# Inferring U − J from gaps and populations: DFTB+U for a Mn–O model unit

In density-functional tight binding with a +U correction (DFTB+U), the parameter $U-J$ shifts orbital energies by amounts that depend on the occupation of a shell. In a non-orthogonal basis the overlap enters both the occupation and the correction to the Hamiltonian. This tutorial derives the correction, applies it to a two-orbital model unit of MnO, and then runs the model backwards: from two gaps and two populations it recovers $U-J$, the overlap and the remaining model parameters, with error bounds.

## Conventions and model

The basis orbitals are real, with overlap matrix $S$ (unit diagonal). Each spin channel $\sigma$ has a density matrix

$$P_\sigma=\sum_{i\ \text{filled}} c_i c_i^{T},\qquad c_i^{T}Sc_i=1 .$$

The model energy is $\sum_\sigma \mathrm{Tr}(P_\sigma H^0_\sigma)+E_U$. The matrix $H^0_\sigma$ is held fixed when the correction is switched on, so charges and spin densities inside $H^0_\sigma$ do not respond. Write $U_e=U-J$.

The model unit has two orbitals: one Mn 3d orbital, labelled $d$, and one combination of O 2p orbitals, labelled $p$. Their overlap is $s$, with $0<|s|<1$. The correction acts on $d$. The spin-up channel holds two electrons and the spin-down channel holds one. All parameters inferred below belong to this model, not to the solid MnO.

## From the energy to the Hamiltonian

The dual occupation matrix is

$$\rho_\sigma=\tfrac12\,(P_\sigma S+SP_\sigma).$$

Its diagonal blocks, one per shell, have traces that sum to $\mathrm{Tr}(P_\sigma S)=N_\sigma$, the number of electrons in the channel. Let $\rho^{a}_\sigma$ be the block of the corrected shell. The energy is

$$E_U=-\frac{U_e}{2}\sum_\sigma \mathrm{Tr}\left[(\rho^{a}_\sigma)^2-\rho^{a}_\sigma\right].$$

**Step 1: potential on the shell.** A small change of the block gives $dE_U=\sum_\sigma\mathrm{Tr}(V_\sigma\,d\rho^a_\sigma)$ with

$$V_\sigma=-U_e\left(\rho^{a}_\sigma-\tfrac12\right).$$

An eigenvalue 1 of the block yields $-U_e/2$, and an eigenvalue 0 yields $+U_e/2$.

**Step 2: potential in the full basis.** Extend $V_\sigma$ by zeros outside the shell. Then

$$dE_U=\sum_\sigma\tfrac12\mathrm{Tr}\left[V_\sigma(dP_\sigma S+S\,dP_\sigma)\right]=\sum_\sigma\mathrm{Tr}\left[\tfrac12(V_\sigma S+SV_\sigma)\,dP_\sigma\right],$$

where the cyclic property of the trace was used. The term to add to the Hamiltonian is therefore

$$H^U_\sigma=\tfrac12\,(V_\sigma S+SV_\sigma),$$

and the levels follow from $(H^0_\sigma+H^U_\sigma)c=E\,Sc$.

**The filled channel.** In the spin-up channel both orbitals are used up, so $P=S^{-1}$ and $\rho$ is the unit matrix for every $s$. The potential on $d$ is $-U_e/2$. The sum of the two levels is $\mathrm{Tr}[S^{-1}(H^0+H^U)]$, and $\mathrm{Tr}(S^{-1}H^U)=\mathrm{Tr}\,V$, so this sum falls by $U_e/2$.

**The limit without mixing.** If $d$ and $p$ neither overlap nor couple, and the spin-down electron sits in $p$, the filled spin-up $d$ level falls by $U_e/2$ and the empty spin-down $d$ level rises by $U_e/2$. The separation of these two $d$ levels opens by $U_e$. The spin-down gap between $p$ and $d$ opens by $U_e/2$, because $p$ carries no correction.

## Gap and population of the spin-down channel

Let $n$ be the dual population of $d$ in the spin-down channel. The potential on $d$ is the number

$$v=U_e\left(\tfrac12-n\right)=\tfrac12U_e\,m,\qquad m=1-2n .$$

Let $\Delta=H^0_{dd}-H^0_{pp}$. Subtracting a constant times $S$ from the Hamiltonian shifts both levels equally, so the gap is unchanged. Subtract the mean of the two diagonal elements times $S$:

$$H^0\to\begin{pmatrix}\Delta/2&\eta\\ \eta&-\Delta/2\end{pmatrix},\qquad \eta=H^0_{dp}-\tfrac{s}{2}\left(H^0_{dd}+H^0_{pp}\right).$$

The correction splits in the same way:

$$H^U=\begin{pmatrix}v&sv/2\\ sv/2&0\end{pmatrix}=\frac v2S+\begin{pmatrix}v/2&0\\0&-v/2\end{pmatrix}.$$

The correction thus replaces $\Delta$ by $D=\Delta+v$ and leaves $\eta$ unchanged. With $w=1-s^2$ the secular equation is

$$wE^2+2\eta sE-\left(\tfrac14D^2+\eta^2\right)=0 .$$

The difference of its roots is the gap $G$:

$$G^2=\frac{(\Delta+v)^2}{w}+\frac{4\eta^2}{w^2}.$$

The population follows from the Hellmann–Feynman theorem. With $v$ treated as a parameter, the filled lower level obeys $dE_-/dv=c_d(Sc)_d=n$. The sum of both levels, measured from a fixed origin, has derivative 1. Hence $n=\tfrac12(1-dG/dv)$, and differentiating $G^2$ gives

$$m=\frac{dG}{dv}=\frac{\Delta+v}{wG}.$$

Together with $v=U_em/2$, these equations fix the self-consistent gap and population.

## The data

The values below are made for this exercise. They stand for the spin-down output of two calculations on the model unit, one without the correction (run 0) and one with it (run 1), and are rounded to the digits shown.

| Run | Gap $G$ (eV) | Dual population $n$ of $d$ |
|---|---|---|
| 0, $U_e=0$ | 4.375 | 0.1429 |
| 1, $U_e$ unknown | 5.735 | 0.0721 |

Rounding changes each gap by at most 0.5 meV and each population by at most 0.00005. The unknowns are $U_e$, $s$, $\Delta$ and $\eta$: four numbers from four data.

## Inversion

Form $m_0=1-2n_0$ and $m_1=1-2n_1$, which are 0.7142 and 0.8558. The population formula, written for each run, reads

$$wm_0G_0=\Delta,\qquad wm_1G_1=\Delta+v .$$

**Overlap.** Subtract the gap formulas of the two runs. The $\eta$ term cancels:

$$G_1^2-G_0^2=\frac{(\Delta+v)^2-\Delta^2}{w}=w\left(m_1^2G_1^2-m_0^2G_0^2\right).$$

With the abbreviations $Q=G_1^2-G_0^2$ and $K=m_1^2G_1^2-m_0^2G_0^2$,

$$w=1-s^2=\frac QK .$$

**Correction parameter.** The difference of the two population formulas is $v=w(m_1G_1-m_0G_0)$. Inserting $w=Q/K$ and factoring $K$ cancels one bracket:

$$v=\frac{Q}{B},\qquad B=m_0G_0+m_1G_1,\qquad U_e=\frac{2v}{m_1}=\frac{2Q}{m_1B}.$$

The overlap has dropped out of this expression, so $U_e$ can be read from the data before $s$ is known.

**Remaining parameters.** Run 0 gives

$$\Delta=wm_0G_0,\qquad |\eta|=\frac{wG_0}{2}\sqrt{1-wm_0^2}.$$

The gaps and populations contain $s$ and $\eta$ through their squares, so the data fix magnitudes and leave the signs open.

The numbers are $Q=$ 13.750 eV², $K=$ 14.325 eV² and $B=$ 8.0326 eV. They lead to $w=$ 0.9598 and $v=$ 1.712 eV, and to the parameters in the table of the next section.

## How errors in the data carry through

Take logarithms of $U_e=2Q/(m_1B)$ and differentiate:

$$\frac{\delta U_e}{U_e}=\left(\frac{2G_1}{Q}-\frac{m_1}{B}\right)\delta G_1-\left(\frac{2G_0}{Q}+\frac{m_0}{B}\right)\delta G_0-\left(\frac1{m_1}+\frac{G_1}{B}\right)\delta m_1-\frac{G_0}{B}\,\delta m_0 .$$

The same step for $w=Q/K$ gives

$$\frac{\delta w}{w}=\frac{2G_1}{Q}(1-wm_1^2)\,\delta G_1-\frac{2G_0}{Q}(1-wm_0^2)\,\delta G_0-\frac{2m_1G_1^2}{K}\,\delta m_1+\frac{2m_0G_0^2}{K}\,\delta m_0 .$$

Here $\delta m=-2\,\delta n$. The other parameters follow by the chain rule:

$$\delta|s|=-\frac{\delta w}{2|s|},\qquad \frac{\delta\Delta}{\Delta}=\frac{\delta w}{w}+\frac{\delta m_0}{m_0}+\frac{\delta G_0}{G_0},$$

$$\frac{\delta|\eta|}{|\eta|}=\frac{\delta w}{w}+\frac{\delta G_0}{G_0}-\frac{wm_0^2}{2(1-wm_0^2)}\left(\frac{\delta w}{w}+\frac{2\,\delta m_0}{m_0}\right).$$

For a bound to first order, collect the total coefficient of each of the four data, multiply its magnitude by the largest rounding error of that datum, and add the four products. Coefficients have to be collected before magnitudes are taken, because $G_0$ and $m_0$ enter $\Delta$ and $\eta$ by more than one path.

| Parameter | Inferred value | Rounding bound |
|---|---|---|
| $U_e=U-J$ (eV) | 4.0003 | ± 0.0039 |
| $\lvert s\rvert$ | 0.2005 | ± 0.0021 |
| $\Delta$ (eV) | 2.9991 | ± 0.0027 |
| $\lvert\eta\rvert$ (eV) | 1.5000 | ± 0.0005 |

The relative bound on $|s|$ is 11 times that on $U_e$. The factor $1/(2|s|)$ is responsible for part of this: a small overlap leaves $w$ close to 1, and a given error in $w$ then becomes a larger error in $|s|$.

The bounds also show which digits to improve. The two gaps contribute 75 percent of the bound on $U_e$ but 33 percent of the bound on $w$. For these data, an extra digit in the gaps sharpens $U_e$ more than an extra digit in the populations does; for the overlap the order is reversed.

If the data carry uncorrelated random errors instead of bounded rounding errors, the same coefficients apply. Multiply each by the standard deviation of its datum, then add the squares to obtain the variance to first order.

## Is an orthogonal model compatible with the data?

The subtraction that gave $w$ can be rearranged as

$$G_0^2(1-wm_0^2)=G_1^2(1-wm_1^2).$$

An orthogonal model has $w=1$ and requires equal values of $G^2(1-m^2)$ in both runs. The data give 9.38 eV² for run 0 and 8.80 eV² for run 1. Moving every datum by its full rounding error in the direction that raises $w$ yields $w=$ 0.9606, which is below 1. Within this two-orbital model, rounding does not account for the difference, and a nonzero overlap is required.

## Running the model forward

To check the inversion, insert the inferred parameters and solve

$$m=\frac{\Delta+U_em/2}{\sqrt{w(\Delta+U_em/2)^2+4\eta^2}}$$

for $m$. The solution is 0.8558. Building $H^0+H^U$ with this value and diagonalising it with the overlap matrix gives a gap of 5.735 eV. The eigenvector of the lower level gives a $d$ population of 0.0721. All three agree with run 1.

The parameters also predict a quantity that was not used: in the spin-up channel, the sum of the two levels in run 1 lies 2.000 eV below its value in run 0.

## Problems

**1. A straight-line estimate.** Find the initial slope of the spin-down gap against $U_e$, and use it to estimate $U_e$ from the two gaps.

*Solution.* Since $dG=m\,dv$ and $v=U_em/2$, the slope at $U_e=0$ is $dG/dU_e=m_0^2/2$, here 0.255. The straight-line estimate is $2(G_1-G_0)/m_0^2=$ 5.33 eV. It exceeds the inferred 4.00 eV, because $m$ has grown from run 0 to run 1 and the straight line keeps it at $m_0$.

$U_e$ is varied in the plot of the spin-down gap, with $\Delta=$ 3.00 eV, $|s|=$ 0.200 and $|\eta|=$ 1.50 eV held fixed. The self-consistent curve bends upwards from its initial tangent and reaches the gap of run 1 at 4.00 eV, whereas the straight line reaches it only at 5.33 eV.

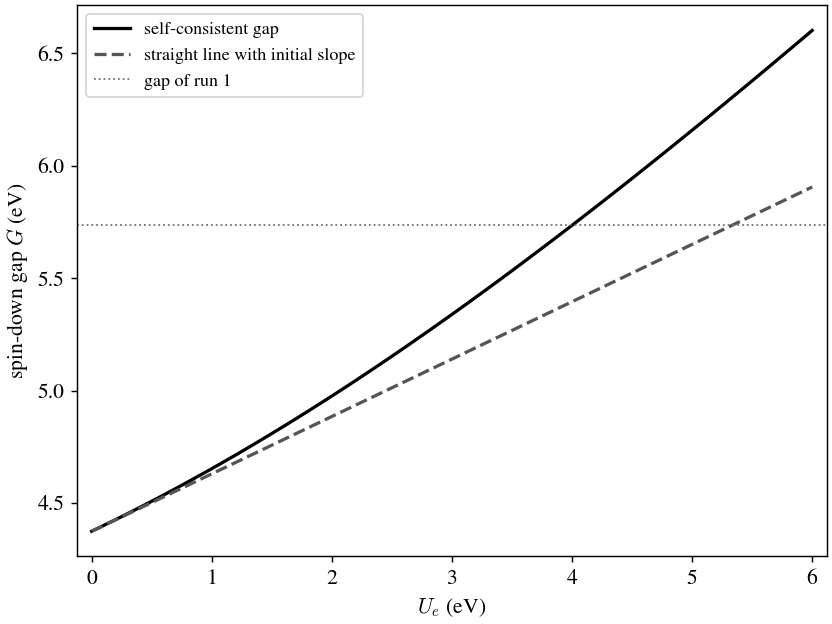

**2. A missing overlap factor.** A program adds $V$ itself instead of $\tfrac12(VS+SV)$. Which gap results at the same $v$ if $s>0$ and $\eta<0$?

*Solution.* The off-diagonal element $sv/2$ is absent. Subtracting $(v/2)S$ then leaves $\eta-sv/2$ in place of $\eta$, so

$$G^2=\frac{(\Delta+v)^2}{w}+\frac{(2|\eta|+sv)^2}{w^2}.$$

The gap is 5.937 eV instead of 5.735 eV. Fitting $U_e$ with such a program would transfer this error to the parameter.

**3. A negative population.** When does the dual population $n$ become negative, for $D=\Delta+v>0$?

*Solution.* The condition $n<0$ means $m>1$, or $D>wG$. From the gap formula, $w^2G^2-D^2=4\eta^2-s^2D^2$, so $n<0$ when $|s|D>2|\eta|$. For the inferred parameters the threshold is $D=$ 15.0 eV, while run 1 has $D=$ 4.71 eV. Beyond the threshold, and for $U_e>0$, the potential on the $d$ orbital exceeds $U_e/2$.